\section{How stored charge responds to temperature and layer thickness}

A silicon--oxide--nitride--oxide--silicon (SONOS) cell stores electrons in nitride traps. Its tunnel oxide is $t_{\mathrm{ox}}=2$ nm thick, its nitride $t_N=8$ nm, and it is kept at $85\,^{\circ}$C for $t=10^{7}$ s.

\textbf{Question.} How does the surviving fraction $Q$ of the charge change if one condition alone is altered: (a) the temperature rises to $125\,^{\circ}$C; (b) the tunnel oxide becomes $2.5$ nm thick; (c) the nitride becomes $10$ nm thick; (d) the tunnel oxide becomes $5$ nm thick?

\subsection{The two fronts}

Let $x$ be the distance of a trap from the tunnel oxide and $E>0$ its depth below the nitride conduction band. Occupied traps initially fill $0<x<t_N$ and $E_{\min}<E<E_{\min}+W$ uniformly. An electron leaves by tunnelling to the silicon or by thermal emission, with time constants
\begin{equation}
\tau_T=\tau_0\,e^{\alpha_{\mathrm{ox}}t_{\mathrm{ox}}+\alpha_N x},\qquad
\tau_E=\nu^{-1}e^{E/k_BT}.
\end{equation}
The tunnelling constants $\alpha_{\mathrm{ox}}$ and $\alpha_N$ are averages over the trap energies. They, $\tau_0$ and $\nu$ are taken as independent of temperature, thickness and remaining charge. Emitted electrons are not recaptured, and the blocking oxide passes no charge. A trap counts as empty once $t$ exceeds either time constant. Survivors therefore satisfy both $x>x_f$ and $E>E_f$, where
\begin{equation}
x_f=\frac{\ln(t/\tau_0)-\alpha_{\mathrm{ox}}t_{\mathrm{ox}}}{\alpha_N},\qquad
E_f=k_BT\ln(\nu t).
\end{equation}
They occupy a rectangle in the $(x,E)$ plane. Its share of the original area is
\begin{equation}
Q=DG,\qquad D=1-\frac{x_f}{t_N},\qquad G=1-\frac{E_f-E_{\min}}{W},
\end{equation}
with $D$ and $G$ each clipped to the interval from 0 to 1. While neither is clipped, both are linear in $\ln t$, so $Q$ is quadratic in $\ln t$:
\begin{equation}
-\frac{dQ}{d\ln t}=\frac{G}{\alpha_N t_N}+\frac{D\,k_BT}{W},\qquad
\frac{d^2Q}{d(\ln t)^2}=\frac{2k_BT}{\alpha_N t_N W}>0 .
\end{equation}

\subsection{Prediction by reasoning}

Each change acts through one factor. The change in $Q$ is the change in that factor times the other factor, which stays fixed.

(a) Heating moves the energy front to deeper traps and leaves the depth front in place. $Q$ falls:
\begin{equation}
\Delta Q=-D\,\frac{k_B\,\Delta T\,\ln(\nu t)}{W}.
\end{equation}

(b) A thicker oxide delays tunnelling from every trap by the same factor, so the depth front lies closer to the oxide. $Q$ rises:
\begin{equation}
\Delta Q=G\,\frac{\alpha_{\mathrm{ox}}\,\Delta t_{\mathrm{ox}}}{\alpha_N t_N}.
\end{equation}

(c) A thicker nitride leaves $x_f$ unchanged, but the emptied layer is a smaller share of the thickness. $Q$ rises. With $t_N'$ the new thickness,
\begin{equation}
\Delta Q=G\,x_f\left(\frac{1}{t_N}-\frac{1}{t_N'}\right).
\end{equation}

(d) If the oxide is so thick that $x_f<0$, tunnelling has emptied no trap and $D$ is clipped to 1. The gain stops at
\begin{equation}
\Delta Q=G\,\frac{x_f}{t_N},
\end{equation}
where $x_f$ is the value for the original oxide. Further thickening then brings nothing.

\subsection{Calculation}

The model uses assumed parameters: $\alpha_{\mathrm{ox}}=10$ nm$^{-1}$, $\alpha_N=7$ nm$^{-1}$, $\tau_0=10^{-13}$ s, $\nu=10^{12}$ s$^{-1}$, $E_{\min}=1.1$ eV and $W=0.8$ eV. In the original cell the fronts stand at $x_f=3.72$ nm and $E_f=1.35$ eV, so both are active. The results are:

\begin{center}
\begin{tabular}{lcccc}
Condition & $D$ & $G$ & $Q$ & $\Delta Q$\\ \hline
Original & $0.535$ & $0.687$ & $0.368$ & --\\
(a) Hotter & $0.535$ & $0.499$ & $0.267$ & $-0.101$\\
(b) Thicker oxide & $0.624$ & $0.687$ & $0.429$ & $+0.061$\\
(c) Thicker nitride & $0.628$ & $0.687$ & $0.431$ & $+0.064$\\
(d) Thickest oxide & $1.000$ & $0.687$ & $0.687$ & $+0.320$
\end{tabular}
\end{center}

All four signs agree with the reasoning. Three consequences go beyond them.

\emph{The hotter cell holds less charge, yet at this time it loses charge more slowly per decade.} At fixed $t$, with both fronts active,
\begin{equation}
\frac{\partial}{\partial(k_BT)}\left(-\frac{dQ}{d\ln t}\right)
=\frac{1}{W}\left[D-\frac{\ln(\nu t)}{\alpha_N t_N}\right].
\end{equation}
Here the bracket is negative. Heating speeds up the energy front, but it also leaves fewer electrons for the depth front to remove. The loss per decade of time, $-\ln(10)\,dQ/d\ln t$, falls from $0.0758$ to $0.0733$.

\emph{The thicker nitride keeps a larger fraction but loses more charge.} For a fixed volume density $n$ of initially occupied traps, the number of electrons lost per area is
\begin{equation}
n\,t_N(1-Q)=n\left[t_N(1-G)+G\,x_f\right],
\end{equation}
which grows with $t_N$ when $G<1$. Divided by $n$, the loss rises from $5.06$ nm to $5.69$ nm.

\emph{The thickest oxide changes the law of decay.} Its depth front enters the nitride at $t=\tau_0e^{\alpha_{\mathrm{ox}}t_{\mathrm{ox}}}=5.18 \times 10^{8}$ s, whereas the energy front enters the trap band at $t=\nu^{-1}e^{E_{\min}/k_BT}=3010$ s. Between these times $D=1$, and $Q=G$ falls linearly in $\ln t$. The quadratic law begins when the depth front enters.

How do heating and the thickest oxide change the course of the loss over time? The plot shows $Q$ against storage time for the original cell ($t_{\mathrm{ox}}=2$ nm, $85\,^{\circ}$C), for the same cell at $125\,^{\circ}$C, and for a cell with $t_{\mathrm{ox}}=5$ nm at $85\,^{\circ}$C, all with $t_N=8$ nm. The original cell loses charge over the whole range and the hotter one drops below it once its energy front enters, whereas the thickest oxide gives first a plateau, then a straight line, and a steeper fall after the depth front enters.

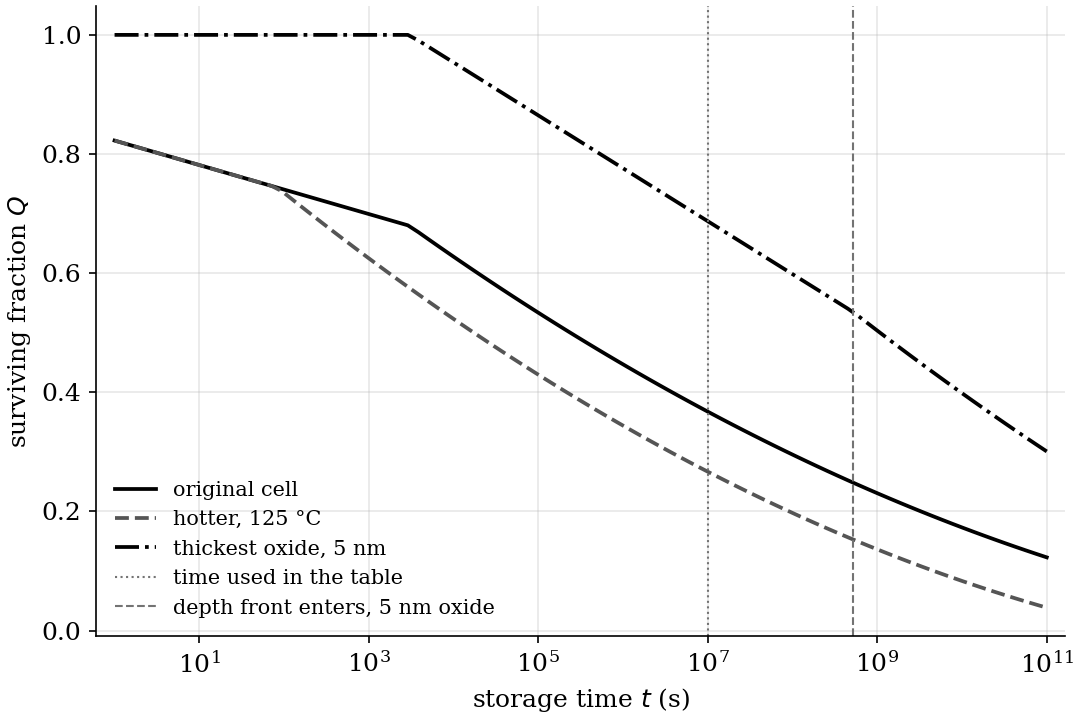

